\section{Desorption rate from sticking and adsorbate chemical potential}

\subsection{Statement and conventions}

Water adsorbed on an alumina surface at temperature $T$ leaves at a rate $r$, counted in molecules per unit area and time. If the adlayer is internally equilibrated, this rate follows from two quantities, the sticking probability and the chemical potential of the adlayer:
\begin{equation}
r = S(\theta,T)\,\frac{kT}{h}\,\frac{2\pi m kT}{h^{2}}\,z_{\mathrm{int}}\,e^{\mu_{\mathrm{ads}}/kT}.
\label{eq:main}
\end{equation}

Here $k$ is Boltzmann's constant, $m$ is the mass of the molecule and $\theta$ is the coverage. The other symbols are defined as follows.

\begin{itemize}
\item Energies are measured from a free molecule at rest, far from the surface, in its lowest internal state. With $j$ running over the internal states of the free molecule, $z_{\mathrm{int}}=\sum_j e^{-\epsilon_j/kT}$.
\item $\mu_{\mathrm{ads}}$ is the change in free energy when one H$_2$O unit is added to the adlayer at fixed $T$ and area, whether the unit stays intact or dissociates. It has the same energy zero as $z_{\mathrm{int}}$, and both count nuclear-spin states in the same way.
\item $S(\theta,T)$ is the fraction of impinging molecules that join the equilibrated adlayer, when the molecules come from a Maxwellian gas at the temperature $T$ of the surface. It is thus an average over the impinging flux. Molecules that return to the gas before they equilibrate count as scattered.
\end{itemize}

\subsection{First derivation: balance with a gas}

Place the surface in contact with an ideal gas of the same molecules, at the same $T$, whose density is chosen so that gas and adlayer are in equilibrium. The partition function of one gas molecule in a volume $V$ is
\begin{equation}
Z_1=\frac{V}{h^3}\,z_{\mathrm{int}}\left(\int_{-\infty}^{\infty}e^{-p^2/2mkT}\,dp\right)^{3}
=V z_{\mathrm{int}}\,\frac{(2\pi mkT)^{3/2}}{h^{3}} .
\end{equation}
In a dilute gas of chemical potential $\mu_{\mathrm g}$ the mean number of molecules is $Z_1e^{\mu_{\mathrm g}/kT}$. The density is therefore
\begin{equation}
n=z_{\mathrm{int}}\,\frac{(2\pi mkT)^{3/2}}{h^{3}}\,e^{\mu_{\mathrm g}/kT}.
\label{eq:density}
\end{equation}

The number of molecules that strike unit area in unit time follows from the Maxwell distribution of the velocity component $v$ towards the surface:
\begin{equation}
\Phi=n\int_0^\infty v\,\sqrt{\frac{m}{2\pi kT}}\;e^{-mv^2/2kT}\,dv
=n\sqrt{\frac{kT}{2\pi m}} .
\label{eq:flux}
\end{equation}
Of these, $S\Phi$ join the adlayer. At equilibrium the mean number of adsorbed molecules is constant, so molecules leave the adlayer at the same rate, $r=S\Phi$. Equilibrium also requires $\mu_{\mathrm g}=\mu_{\mathrm{ads}}$. Inserting \eqref{eq:density} and \eqref{eq:flux} gives
\begin{equation}
r=S\,z_{\mathrm{int}}\,\frac{(2\pi mkT)^{3/2}}{h^3}\sqrt{\frac{kT}{2\pi m}}\;e^{\mu_{\mathrm{ads}}/kT}
=S\,\frac{kT}{h}\,\frac{2\pi mkT}{h^2}\,z_{\mathrm{int}}\,e^{\mu_{\mathrm{ads}}/kT}.
\end{equation}

Now remove the gas. By premise, the rate at which molecules leave is a property of the adlayer and the solid. As long as the adlayer stays equilibrated at the given $\theta$ and $T$, the rate keeps the value just found, which is \eqref{eq:main}.

\subsection{Second derivation: reversed quantum transitions}

This derivation has no gas and no balance of fluxes. Let $a$ denote a quantum state of the solid with its adlayer, with energy $E_a$ and $N_a$ adsorbed H$_2$O units. An equilibrated adlayer occupies these states with the grand-canonical probabilities
\begin{equation}
p_a=\frac{e^{(\mu_{\mathrm{ads}}N_a-E_a)/kT}}{\Xi},
\end{equation}
where $\Xi$ normalises the sum to one.

A desorption event takes $a$ to a state $b$ with one unit fewer, plus a free molecule in an outgoing state $f=(\mathbf k_\parallel,k_z>0,j)$ of energy
\begin{equation}
\epsilon_f=\frac{\hbar^2k_\parallel^2}{2m}+\epsilon_z+\epsilon_j,\qquad \epsilon_z=\frac{\hbar^2k_z^2}{2m}.
\end{equation}
Since $N_a=N_b+1$ and $E_a=E_b+\epsilon_f$,
\begin{equation}
p_a=p_b\,e^{(\mu_{\mathrm{ads}}-\epsilon_f)/kT}.
\label{eq:ratio}
\end{equation}

Let a tilde mark the time-reversed state. Microreversibility equates the rate of each transition with that of its reverse:
\begin{equation}
w(a\to b,f)=w(\tilde b,\tilde f\to\tilde a).
\label{eq:micro}
\end{equation}
The right-hand side describes a molecule that arrives and sticks. Normalise the free states in a box of area $A$ and length $L$ along the surface normal. A molecule of normal speed $v_z=\hbar k_z/m$ then strikes the surface at the rate $v_z/L$. If it sticks with probability $s_{\tilde f}(\tilde b)$, then
\begin{equation}
\sum_{\tilde a}w(\tilde b,\tilde f\to\tilde a)=\frac{v_z}{L}\,s_{\tilde f}(\tilde b).
\label{eq:stick}
\end{equation}

The desorption rate per area is the sum over all events. With \eqref{eq:ratio}, \eqref{eq:micro} and \eqref{eq:stick},
\begin{equation}
r=\frac1A\sum_{a,b,f}p_a\,w(a\to b,f)
=\frac1A\sum_f e^{(\mu_{\mathrm{ads}}-\epsilon_f)/kT}\,\frac{v_z}{L}\,\bar s_f,
\qquad \bar s_f=\sum_b p_b\,s_{\tilde f}(\tilde b).
\end{equation}
Time reversal leaves $E_b$ and $N_b$ unchanged, so $p_b=p_{\tilde b}$, and $\bar s_f$ is the sticking probability of the molecule $\tilde f$ averaged over the equilibrated surface.

For a large box the sums over wave vectors become integrals, $\sum_{k_z>0}\to L\int_0^\infty dk_z/2\pi$ and $\sum_{\mathbf k_\parallel}\to A\int d^2k_\parallel/(2\pi)^2$. Because $v_z\,dk_z/2\pi=d\epsilon_z/h$, both $A$ and $L$ cancel:
\begin{equation}
r=\frac{e^{\mu_{\mathrm{ads}}/kT}}{h}\sum_j\int\frac{d^2k_\parallel}{(2\pi)^2}\int_0^\infty d\epsilon_z\;e^{-\epsilon_f/kT}\,\bar s_f .
\label{eq:channels}
\end{equation}

The weight in this expression is that of a Maxwellian flux, since $d\epsilon_z=m v_z\,dv_z$ supplies the factor $v_z$. The weighted mean of $\bar s_f$ is therefore the $S(\theta,T)$ defined above, with $\theta$ the mean coverage fixed by $\mu_{\mathrm{ads}}$ and $T$. What remains is the integral of the weight, which factorises:
\begin{equation}
\sum_j e^{-\epsilon_j/kT}=z_{\mathrm{int}},\qquad
\int\frac{d^2k_\parallel}{(2\pi)^2}\,e^{-\hbar^2k_\parallel^2/2mkT}=\frac{2\pi mkT}{h^2},\qquad
\frac1h\int_0^\infty e^{-\epsilon_z/kT}\,d\epsilon_z=\frac{kT}{h}.
\end{equation}
Their product with $S\,e^{\mu_{\mathrm{ads}}/kT}$ is \eqref{eq:main}. Each factor now has a meaning: $kT/h$ comes from motion along the normal, $2\pi mkT/h^2$ from motion parallel to the surface, and $z_{\mathrm{int}}$ from the internal states.

\subsection{What each route assumes}

Both routes assume an adlayer that stays equilibrated while it desorbs, and a sticking probability taken at the same $\theta$ and $T$, with the impinging molecules also at $T$.

The first route further assumes
\begin{itemize}
\item that the gas in equilibrium with the adlayer is ideal, with classical translational motion;
\item that the adsorbed amount is stationary at equilibrium;
\item that removing the gas does not change the rate at which an adlayer of given $\theta$ and $T$ emits molecules.
\end{itemize}

The second route assumes
\begin{itemize}
\item grand-canonical occupation of the adlayer states;
\item adsorbed states that live long enough to have energies defined to much better than $kT$, so that transition rates between them and the free states exist;
\item microreversibility, with no external magnetic field;
\item departing molecules that move freely once away from the surface and do not meet one another.
\end{itemize}
It needs no equilibrium gas. It also retains the contribution of each outgoing state, which \eqref{eq:channels} shows to be the Maxwellian flux weight multiplied by $\bar s_f$.

\subsection{A model water adlayer on alumina}

Consider intact molecules of mass 18.015~amu on a surface with the hexagonal cell of the corundum basal plane. The cell area is $\sqrt3a^2/2$, with $a=$ 4.7589~\AA{} (compiled value, Lallet 2009), a value the model keeps at 400~K. One adsorption site per cell is assumed, which gives a site density $n_s$ of 5.10 × 10¹⁴~cm$^{-2}$. Each site is empty or holds one molecule, and molecules on different sites do not interact. With binding energy $E$ and partition function $q$ of the bound molecule, measured from its lowest state,
\begin{equation}
\theta=\frac{q\,e^{(\mu_{\mathrm{ads}}+E)/kT}}{1+q\,e^{(\mu_{\mathrm{ads}}+E)/kT}}
\quad\Longrightarrow\quad
e^{\mu_{\mathrm{ads}}/kT}=\frac{\theta}{1-\theta}\,\frac{e^{-E/kT}}{q}.
\end{equation}
Assume also that sticking needs an empty site, $S=S_0(1-\theta)$. The factors $1-\theta$ cancel in \eqref{eq:main}, and desorption is of first order:
\begin{equation}
r=n_s\theta\,\nu\,e^{-E/kT},\qquad
\nu=\frac{S_0}{n_s}\,\frac{kT}{h}\,\frac{2\pi mkT}{h^2}\,\frac{z_{\mathrm{int}}}{q}.
\end{equation}

The assumed parameters are $E=$ 0.9~eV, $S_0=$ 0.8, $z_{\mathrm{int}}=$ 70 and $q=$ 10. At 400~K and $\theta=$ 0.3 they give the following results for the model.

\begin{center}
\begin{tabular}{ll}
Chemical potential $\mu_{\mathrm{ads}}$ & −1.01~eV\\
Prefactor $\nu$ & 2.16 × 10¹⁶~s$^{-1}$\\
Desorption rate $r$ & 1.51 × 10¹⁹~cm$^{-2}$\,s$^{-1}$\\
Mean residence time $n_s\theta/r$ & 1.01 × 10⁻⁵~s\\
Equilibrium pressure $nkT$ & 8.72~Pa
\end{tabular}
\end{center}

The prefactor exceeds $kT/h$, which is 8.33 × 10¹²~s$^{-1}$. In this model the ratio $\nu h/kT$ equals $S_0(2\pi mkT/h^2)z_{\mathrm{int}}/(n_sq)$: it compares the translational and internal states open to a departing molecule with those of a bound one, reduced by the sticking probability.

The cancellation of the factors $1-\theta$ in \eqref{eq:main} is illustrated by plotting the model's desorption rate against coverage at 400~K, with $E$, $S_0$, $z_{\mathrm{int}}$ and $q$ fixed at the values above. With $S=S_0(1-\theta)$ the rate is a straight line, as first-order desorption requires. If $S$ kept the value $S_0$ at all coverages, the same chemical potential would give a rate that agrees at low coverage but curves upward as the sites fill.

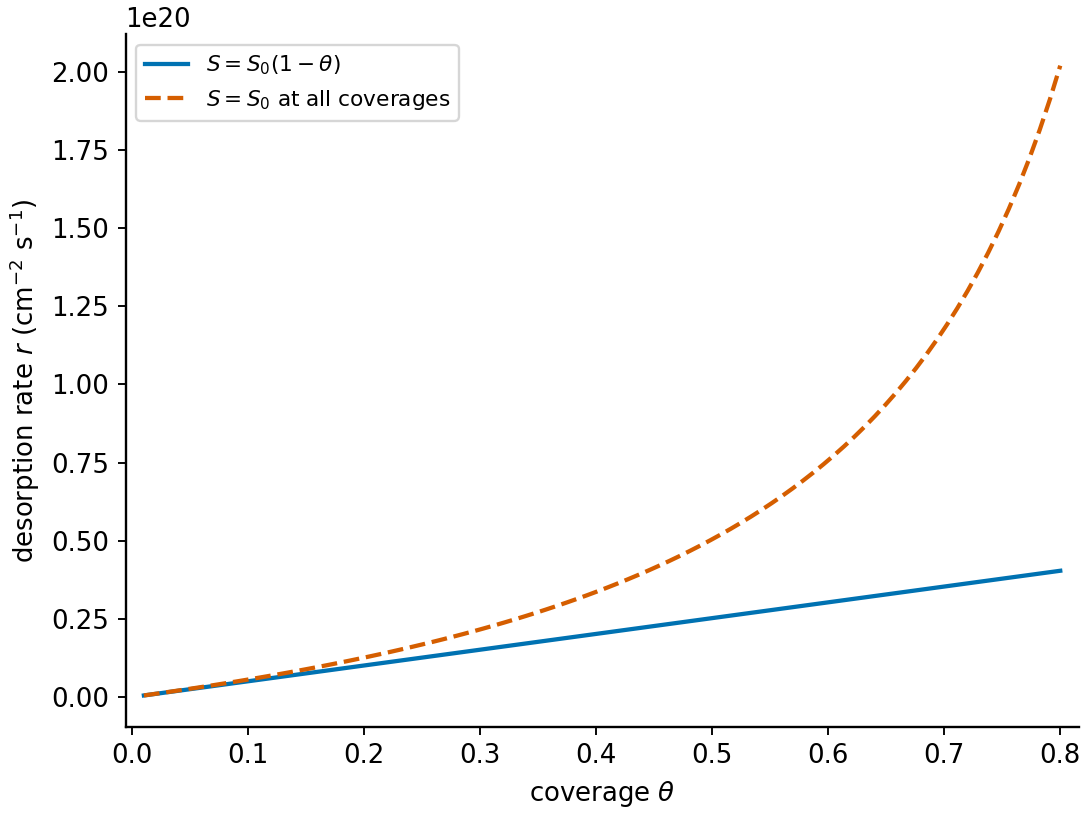

